# Carrier-generation threshold with saturable trap recombination

## Problem

In an amorphous chalcogenide layer, free carriers of density $n$ are generated thermally at the rate $g_0$ and by the field at the rate $a(F)\,n$. They recombine through traps whose capacity is limited. Find the steady densities, their stability and the field above which no steady density exists. Then evaluate the threshold for a model layer.

## Premises and conventions

1. The density $n$ and the field magnitude $F\ge 0$ are uniform across the layer, and the temperature $T$ is fixed. Rates are per unit volume.
2. The thermal generation rate $g_0>0$ does not depend on $n$ or $F$.
3. The field-generation coefficient $a(F)$, a rate per carrier, is differentiable and convex. It satisfies $a(0)=0$ and $a'(F)>0$ for $F>0$, and it grows without bound.
4. Traps of density $N_t$ capture free carriers with coefficient $c$. A trapped carrier recombines with rate constant $r$ and is not re-emitted. The trap occupation follows $n$ at each instant.
5. The current density is $j=q\mu nF$, with elementary charge $q>0$ and constant mobility $\mu$.

## Step 1: the recombination rate

Let $m$ be the density of occupied traps. Since the occupation follows $n$, capture balances recombination:

$$c\,n\,(N_t-m)=r\,m .$$

Solving for $m$ gives

$$m=\frac{c\,n\,N_t}{r+c\,n}.$$

The recombination rate is $R=rm$. With the definitions $1/\tau=cN_t$ and $n_s=r/c$ it becomes

$$R(n)=\frac{cN_t\,n}{1+cn/r}=\frac{n}{\tau\,(1+n/n_s)} .$$

For $n\ll n_s$ this tends to $n/\tau$. For $n\to\infty$ it tends to the finite value $n_s/\tau=rN_t$, at which all traps are occupied.

## Step 2: the balance in scaled form

The density obeys

$$\frac{dn}{dt}=g_0+a(F)\,n-\frac{n}{\tau(1+n/n_s)} .$$

Define the dimensionless quantities

$$x=\frac{n}{n_s},\qquad \gamma=\frac{g_0\tau}{n_s},\qquad A=a(F)\,\tau .$$

Multiplying the rate equation by $\tau/n_s$ gives

$$\tau\frac{dx}{dt}=f(x),\qquad f(x)=\gamma+Ax-\frac{x}{1+x}.$$

Bringing the terms to a common denominator gives

$$f(x)=\frac{Q(x)}{1+x},\qquad Q(x)=Ax^2+(A+\gamma-1)x+\gamma .$$

Because $1+x>0$ for every physical density, $f$ and $Q$ have the same sign and the same zeros on $x\ge0$.

## Step 3: the threshold

Expanding the square confirms the identity

$$Q(x)=\left(\sqrt A\,x-\sqrt\gamma\right)^2+\left[\left(\sqrt A+\sqrt\gamma\right)^2-1\right]x .$$

Indeed, the cross term $-2\sqrt{A\gamma}\,x$ of the square cancels the term $+2\sqrt{A\gamma}\,x$ from the bracket, which leaves $(A+\gamma-1)x$. Take $A>0$ and distinguish three cases.

**Case $\sqrt A+\sqrt\gamma>1$.** The bracket is positive. For $x>0$ the second term is positive and the first is non-negative, so $Q>0$. At $x=0$, $Q=\gamma>0$. There is no steady density.

**Case $\sqrt A+\sqrt\gamma=1$.** The bracket vanishes and $Q$ is a perfect square. There is one steady density, a double root at $x=\sqrt{\gamma/A}$.

**Case $\sqrt A+\sqrt\gamma<1$.** At $x=\sqrt{\gamma/A}$ the square vanishes and the bracket is negative, so $Q<0$ there. Since $Q(0)=\gamma>0$ and $Q\to\infty$ as $x\to\infty$, there is a root on each side of this point. A quadratic has at most two roots, so there are exactly two steady densities.

The middle case requires $\sqrt A=1-\sqrt\gamma$ with $A>0$, hence $\gamma<1$. Squaring gives the threshold

$$\boxed{\,a(F_{th})\,\tau=\left(1-\sqrt{\frac{g_0\tau}{n_s}}\right)^2,\qquad g_0\tau<n_s\,}$$

By premise 3, $a(F)$ takes each positive value at one field, so $F_{th}$ is unique.

At zero field, $A=0$ and $Q=(\gamma-1)x+\gamma$. For $\gamma<1$ the steady density is

$$x_0=\frac{\gamma}{1-\gamma}.$$

For $\gamma\ge1$ there is no steady density at zero field, since $Q>0$ for all $x\ge0$. The first case excludes one at any positive field as well. The condition $g_0\tau<n_s$ therefore states that the traps can remove the thermally generated carriers.

## Step 4: the two branches and the density at threshold

For $0<A<(1-\sqrt\gamma)^2$ the quadratic formula gives

$$x_\pm=\frac{1-A-\gamma\pm\sqrt D}{2A},\qquad D=(1-A-\gamma)^2-4A\gamma .$$

The product of the roots is $x_+x_-=\gamma/A$, so the lower root can also be written

$$x_-=\frac{2\gamma}{1-A-\gamma+\sqrt D}.$$

This form remains finite as $A\to0$ and tends to $x_0$. The upper root grows without bound in that limit, because its numerator tends to $2(1-\gamma)$ while its denominator tends to zero.

The same curve follows by solving $f(x)=0$ for $A$:

$$A(x)=\frac1{1+x}-\frac{\gamma}{x},\qquad
\frac{dA}{dx}=\frac{\gamma}{x^2}-\frac1{(1+x)^2}.$$

Write $s=\sqrt\gamma$. The derivative is positive when $s(1+x)>x$, that is for $x<s/(1-s)$, and negative for larger $x$. The curve therefore rises from $A=0$ at $x_0$ to a single maximum at

$$x_{th}=\frac{s}{1-s},\qquad n_{th}=n_s\,\frac{s}{1-s},$$

and then falls towards $A=0$ as $x\to\infty$. At the maximum, $1/(1+x_{th})=1-s$ and $\gamma/x_{th}=s(1-s)$. Their difference is

$$A(x_{th})=(1-s)-s(1-s)=(1-s)^2,$$

in agreement with Step 3. The carrier density at threshold exceeds that at zero field by the factor

$$\frac{x_{th}}{x_0}=\frac{s}{1-s}\,\frac{1-s^2}{s^2}=1+\frac1s .$$

The curvature determines how the branches meet. The second derivative is

$$\frac{d^2A}{dx^2}=\frac{2}{(1+x)^3}-\frac{2\gamma}{x^3},$$

and at $x_{th}$ it equals

$$2(1-s)^3\left(1-\frac1s\right)=-\frac{2(1-s)^4}{s}.$$

Taylor expansion about the maximum then gives

$$A=(1-s)^2-\frac{(1-s)^4}{s}(x-x_{th})^2+O\!\left((x-x_{th})^3\right).$$

To leading order, the distance of each branch from $x_{th}$ is proportional to the square root of $(1-s)^2-A$. The slope $dx/dA$ diverges at threshold.

## Step 5: stability at fixed field

For $0<A<(1-s)^2$, $Q$ is an upward parabola with roots $x_-<x_+$. The sign of $dx/dt$ follows:

- For $0\le x<x_-$, $f>0$ and the density rises towards $x_-$.
- For $x_-<x<x_+$, $f<0$ and the density falls towards $x_-$.
- For $x>x_+$, $f>0$ and the density rises away from $x_+$.

The lower branch is stable and the upper branch is unstable. At fixed field, $x_+$ is the boundary between return to the lower branch and runaway.

The linear rate follows from $f=Q/(1+x)$. At a root the term containing $Q$ itself drops out, so

$$f'(x_\pm)=\frac{Q'(x_\pm)}{1+x_\pm}=\pm\frac{\sqrt D}{1+x_\pm}.$$

A small deviation from the lower branch decays at the rate $\sqrt D/[\tau(1+x_-)]$. This rate vanishes at threshold, where $D=0$.

## Step 6: runaway above threshold

For $F>F_{th}$, $f$ is positive and continuous on $x\ge0$ and tends to infinity with $x$. It therefore has a positive minimum, and the density eventually exceeds any given bound.

Let the field be switched at $t=0$ from zero to a constant value above $F_{th}$. Separating variables gives the time to reach the density $x_1n_s$, with $x_1>x_0$:

$$t_1=\tau\int_{x_0}^{x_1}\frac{dx}{f(x)}
=\tau\int_{x_0}^{x_1}\frac{1+x}{Ax^2+(A+\gamma-1)x+\gamma}\,dx .$$

The integral is finite because the denominator is positive throughout the interval.

## Step 7: shape of the current–field curve

Along the curve of steady states, $j\propto xF$. For $x>x_0$, logarithmic differentiation gives

$$\frac{d\ln j}{d\ln x}=1+\kappa\,\frac{d\ln A}{d\ln x},\qquad
\kappa=\frac{d\ln F}{d\ln a}=\frac{a(F)}{F\,a'(F)} .$$

By convexity $a'$ does not decrease, so $a(F)=\int_0^F a'(u)\,du\le F\,a'(F)$. Hence $0<\kappa\le1$.

The second factor follows from $xA=x/(1+x)-\gamma$. Differentiation gives

$$A+x\frac{dA}{dx}=\frac1{(1+x)^2},\qquad
\frac{d\ln A}{d\ln x}=-1+\frac{1}{A(1+x)^2}.$$

Substitution yields

$$\frac{d\ln j}{d\ln x}=(1-\kappa)+\frac{\kappa}{A(1+x)^2}>0 .$$

The current therefore increases with density along the whole curve. The field first rises to $F_{th}$ and then falls towards zero. On the lower branch $dj/dF>0$; on the upper branch $dj/dF<0$, a negative differential conductance. The curve has one turning point. An S-shaped curve has two, so the stated balance gives a fold with no stable high-density branch.

## Step 8: a field law for evaluation

To convert the threshold condition into a field, adopt the model law

$$a(F)=\nu\left[\exp\!\left(\frac{q\lambda F}{k_BT}\right)-1\right],$$

where $\nu$ is a rate and $\lambda$ a length. It vanishes at $F=0$, and its first and second derivatives are positive, so it satisfies premise 3. Setting $a(F_{th})\tau=(1-s)^2$ and taking the logarithm gives

$$F_{th}=\frac{k_BT}{q\lambda}\ln\!\left[1+\frac{(1-s)^2}{\nu\tau}\right].$$

For a layer of thickness $d$ with uniform field, the threshold voltage is $V_{th}=F_{th}d$.

## Numerical illustration

Take a model layer representing amorphous Ge$_2$Sb$_2$Te$_5$ at 300 K with $g_0\tau/n_s$ = 10⁻⁴. The following parameters are assumed, and the results belong to this model:

| Assumed parameter | Value |
|---|---|
| $\tau$ | 1 ns |
| $n_s$ | 10¹⁸ cm⁻³ |
| $\nu$ | 10⁶ s⁻¹ |
| $\lambda$ | 3 nm |
| $d$ | 30 nm |
| $\mu$ | 0.1 cm² V⁻¹ s⁻¹ |

The thermal generation rate is $g_0=\gamma n_s/\tau$ = 1.00 × 10²³ cm⁻³ s⁻¹.

**Threshold.** Here $s$ = 0.0100, and the boxed result gives $a(F_{th})\tau$ = 0.9801. The density rises from 1.00 × 10¹⁴ cm⁻³ at zero field to 1.01 × 10¹⁶ cm⁻³ at threshold, by a factor of 101. The field law gives

- $F_{th}$ = 5.94 × 10⁵ V/cm,
- $V_{th}$ = 1.78 V,
- $j_{th}=q\mu n_{th}F_{th}$ = 96.1 A/cm².

**Below threshold.** At 0.9 $F_{th}$ the scaled generation coefficient is $A$ = 0.492. The stable density is 1.97 × 10¹⁴ cm⁻³ and the unstable density is 1.03 × 10¹⁸ cm⁻³. The current density on the unstable branch is 8850 A/cm², larger than $j_{th}$ although the field is smaller, as the negative differential conductance requires.

Which steady densities does the layer have at a given field? The plot shows the field $F/F_{th}$ at which each density is steady, with $\gamma$ = 10⁻⁴ and $\nu\tau$ = 0.00100 held fixed. The horizontal line at 0.9 $F_{th}$ cuts the curve once on the stable branch, to the left of $n_{th}$, and once on the unstable branch, to its right; the two branches join at the maximum, above which there is no steady density.

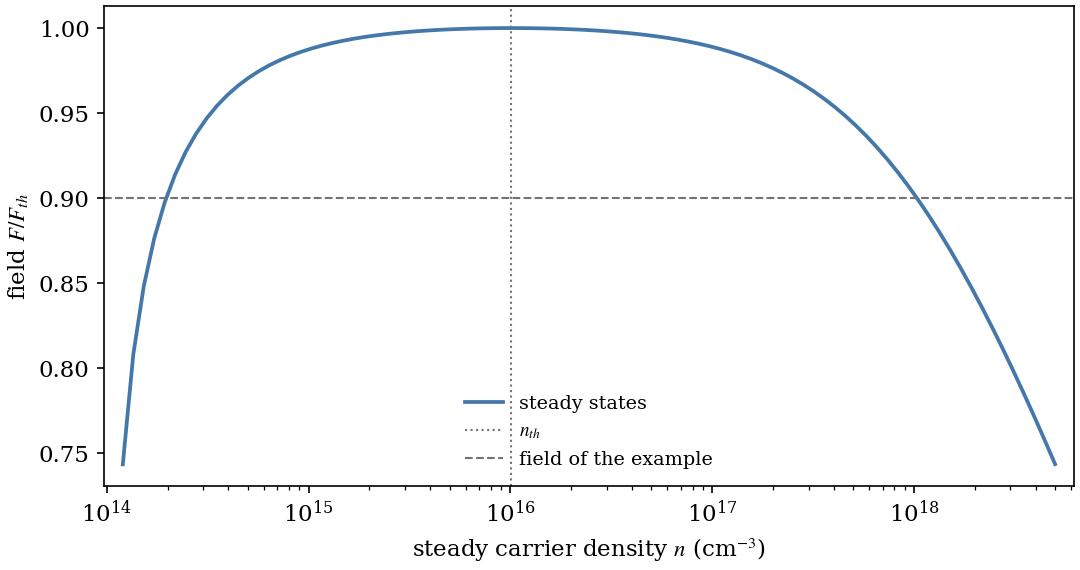

**Above threshold.** After a step from zero field to 1.05 $F_{th}$, $A$ = 1.38. The integral of Step 6 with $x_1=1$ gives a time of 17.8 ns for the density to reach $n_s$.